# Three rest voltages and the charge in a lead-acid cell

**Student:** I have three voltages from a resting lead-acid cell. How can they tell me the state of charge while the voltage is still creeping upwards?

**Lecturer:** By fitting the creep along with the charge. Take a model cell with state of charge $z$, current $I>0$ on discharge, and two relaxation voltages:

$$\dot z=-\frac{I}{Q},\qquad \dot v_k=-\frac{v_k}{\tau_k}+\frac{I}{C_k},\qquad V=U(z)-v_1-v_2-IR_0 .$$

Here $\tau_k=R_kC_k>0$.

**Student:** Where does the acid enter?

**Lecturer:** Through $U$. The discharge reaction is

$$\mathrm{Pb+PbO_2+2\,H_2SO_4\to 2\,PbSO_4+2\,H_2O},$$

with two electrons transferred, so each mole of electrons consumes one mole of acid. Let all the current drive this reaction, and let the electrolyte volume $V_e$ stay constant. The mean acid concentration is then

$$c=c_f-(1-z)\frac{Q}{FV_e}.$$

I assume a linear law $U=U_f+\kappa(c-c_f)$, where $f$ marks the full cell. Hence

$$U'(z)=\frac{\kappa Q}{FV_e}.$$

The assumed parameters are $Q=$ 2 × 10⁵ C, $V_e=$ 650 cm³, $c_f=$ 5000 mol/m³, $U_f=$ 2.12 V and $\kappa=$ 0.05 mV m³/mol. They give $U'=$ 0.159 V per unit of $z$.

**Student:** And the data?

**Lecturer:** These values are made for the exercise. The cell starts with $v_1=v_2=0$, delivers 10 A for $T_p=$ 3600 s, and is then disconnected. Time runs from disconnection, and the first reading follows the vanishing of $IR_0$.

| Time (s) | Voltage (V) |
|---|---|
| 0 | 2.0048 |
| 1200 | 2.0411 |
| 2400 | 2.0502 |

The reading errors are independent, with zero mean and standard deviation $\sigma_V=$ 0.2 mV, rounding included. The time constants are assumed known: $\tau_1=$ 300 s and $\tau_2=$ 1800 s. Find $z$, $c$, $R_1$ and $R_2$.

## Can the data decide?

**Student:** Why should one voltage reveal three hidden states?

**Lecturer:** Because they evolve at different rates. The output row is $(U',-1,-1)$ and the state matrix is $\mathrm{diag}(0,-1/\tau_1,-1/\tau_2)$. Stacking the output row and its products with the first two powers of the state matrix gives the observability matrix, whose determinant is

$$\det\mathcal O=\frac{U'}{\tau_1\tau_2}\left(\frac1{\tau_1}-\frac1{\tau_2}\right).$$

For $m$ branches, put $\lambda_k=-1/\tau_k$. Taking $U'$ and $m$ factors of $-1$ out of the columns leaves a Vandermonde determinant of $0,\lambda_1,\dots,\lambda_m$:

$$\det\mathcal O=(-1)^mU'\prod_k\lambda_k\prod_{j<k}(\lambda_k-\lambda_j).$$

With known current and parameters, the linearised model is observable if and only if $U'\ne0$ and the $\tau_k$ are finite and distinct.

**Student:** What goes wrong if one $\tau_k$ is infinite?

**Lecturer:** At rest that $v_k$ is constant, just like $U$. The voltage then contains their difference and cannot separate them.

## Solving for the states

**Student:** Why not call the last reading $U$ and finish?

**Lecturer:** Let us test that. With reading interval $\Delta t$ and $q_k=e^{-\Delta t/\tau_k}$, the noise-free readings are

$$V_n=U-v_1q_1^n-v_2q_2^n,\qquad n=0,1,2,$$

where $v_k$ now means the value at disconnection. The combination $V_2-(q_1+q_2)V_1+q_1q_2V_0$ cancels both decays, because $q_1$ and $q_2$ are the roots of $x^2-(q_1+q_2)x+q_1q_2$. Therefore

$$U=\frac{V_2-(q_1+q_2)V_1+q_1q_2V_0}{(1-q_1)(1-q_2)}.$$

Cancelling $U$ and one decay in the same way gives

$$v_1=\frac{V_2-(1+q_2)V_1+q_2V_0}{(1-q_1)(q_1-q_2)},$$

and $v_2$ follows by exchanging the indices. The data yield $U=$ 2.0594 V, $v_1=$ 19.6 mV and $v_2=$ 35.0 mV.

Taking the last reading as $U$ would put $z$ too low by 0.058. That is more than ten times the random error we shall find for the fitted $z$.

**Student:** Those are voltages. You promised resistances.

**Lecturer:** Integrating the branch equation over the discharge gives $v_k=IR_k(1-e^{-T_p/\tau_k})$, with $I$ the discharge current. Dividing out the known factors gives $R_k$, and the acid law gives

$$c=c_f+\frac{U-U_f}{\kappa},\qquad z=1+\frac{U-U_f}{U'}.$$

## Carrying the errors through

**Student:** Three readings and three unknowns leave no residual. Where does the uncertainty come from?

**Lecturer:** From the stated $\sigma_V$. Each result is linear in the readings, so independent errors add as squared coefficients:

$$\sigma_U=g\,\sigma_V,\qquad g=\frac{\sqrt{1+(q_1+q_2)^2+q_1^2q_2^2}}{(1-q_1)(1-q_2)}.$$

Likewise,

$$\sigma_{v_1}=\sigma_V\frac{\sqrt{1+(1+q_2)^2+q_2^2}}{(1-q_1)|q_1-q_2|},$$

with the indices exchanged for $v_2$. Then $\sigma_z=\sigma_U/|U'|$, $\sigma_c=\sigma_U/|\kappa|$ and $\sigma_{R_k}=\sigma_{v_k}/[I(1-e^{-T_p/\tau_k})]$.

| Quantity | Inferred value | Standard deviation |
|---|---|---|
| $z$ | 0.620 | 0.0030 |
| $c$ (mol/m³) | 3789 | 9.5 |
| $R_1$ (mΩ) | 1.96 | 0.078 |
| $R_2$ (mΩ) | 4.05 | 0.14 |

These deviations treat the assumed parameters, the current and the times as known.

**Student:** Could a cleverer formula beat that error in $z$?

**Lecturer:** There is a floor. Take $N$ readings at rest and any linear estimate with weights $w_n$. To be unbiased for every $z$, it needs $U'\sum w_n=1$. The Cauchy–Schwarz inequality gives $(\sum w_n)^2\le N\sum w_n^2$, hence

$$\sigma_z=\sigma_V\sqrt{\sum w_n^2}\ \ge\ \frac{\sigma_V}{|U'|\sqrt N}.$$

For Gaussian errors, the Cramér–Rao theorem extends this floor to every unbiased estimate. Here it is 7.2 × 10⁻⁴, and our error is 4.1 times larger.

**Student:** So can we reach the floor?

**Lecturer:** Not with a linear unbiased estimate while a $v_k$ is unknown. Equality needs equal weights, but removing $v_k$ needs $\sum w_nq_k^n=0$. Equal nonzero weights cannot satisfy that, since every $q_k^n$ is positive. If both $v_k$ are known, equal weights reach the floor.

**Student:** The determinant is nonzero anyway. Why not take the readings 1 s apart and go home early?

**Lecturer:** Because a nonzero determinant does not bound the error. As $\Delta t\to0$, $1-q_k\to\Delta t/\tau_k$ to leading order, so

$$g\to\sqrt6\,\frac{\tau_1\tau_2}{\Delta t^2}.$$

Your interval would give $\sigma_U=$ 260 V, more than the whole change of $U$ between empty and full.

Compare the full $\sigma_z$ with its short-interval limit, both plotted against $\Delta t$ for three readings, with $\tau_1=$ 300 s, $\tau_2=$ 1800 s and $\sigma_V=$ 0.2 mV held fixed. The two merge at short intervals, where the error climbs steeply. At long intervals the limit keeps falling, even below the floor, while the full result levels off above it.

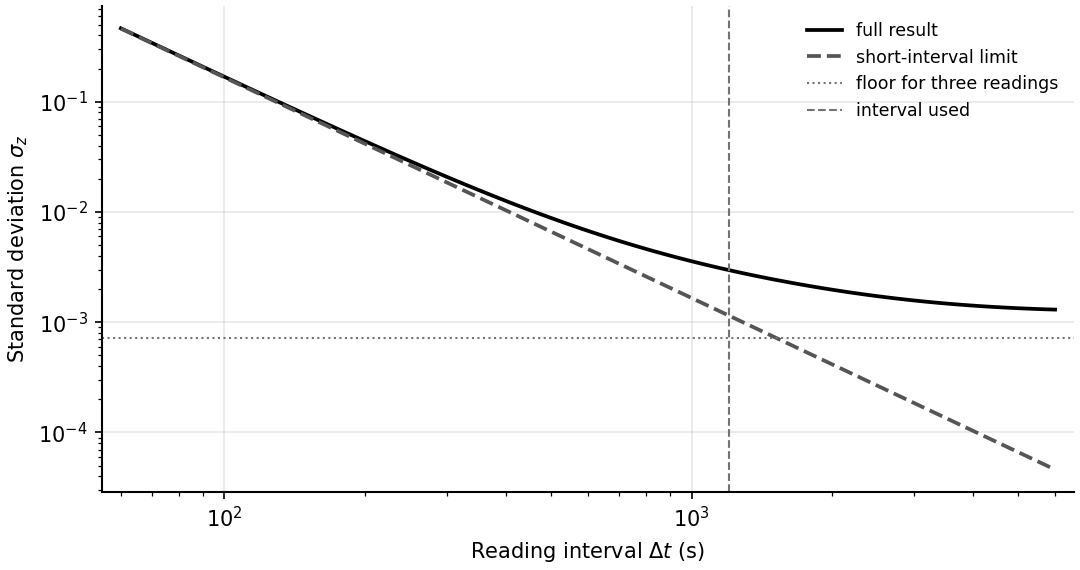

**Student:** Then I'll wait, and average over many more readings. Does that cure a voltmeter with a constant offset $b$?

**Lecturer:** No. An offset shifts $z$ by $b\sum w_n=b/U'$, whatever $N$ is. More acid does not help either: at fixed $Q$ and $\kappa$, doubling $V_e$ halves $U'$, which doubles both this shift and the random error in $z$.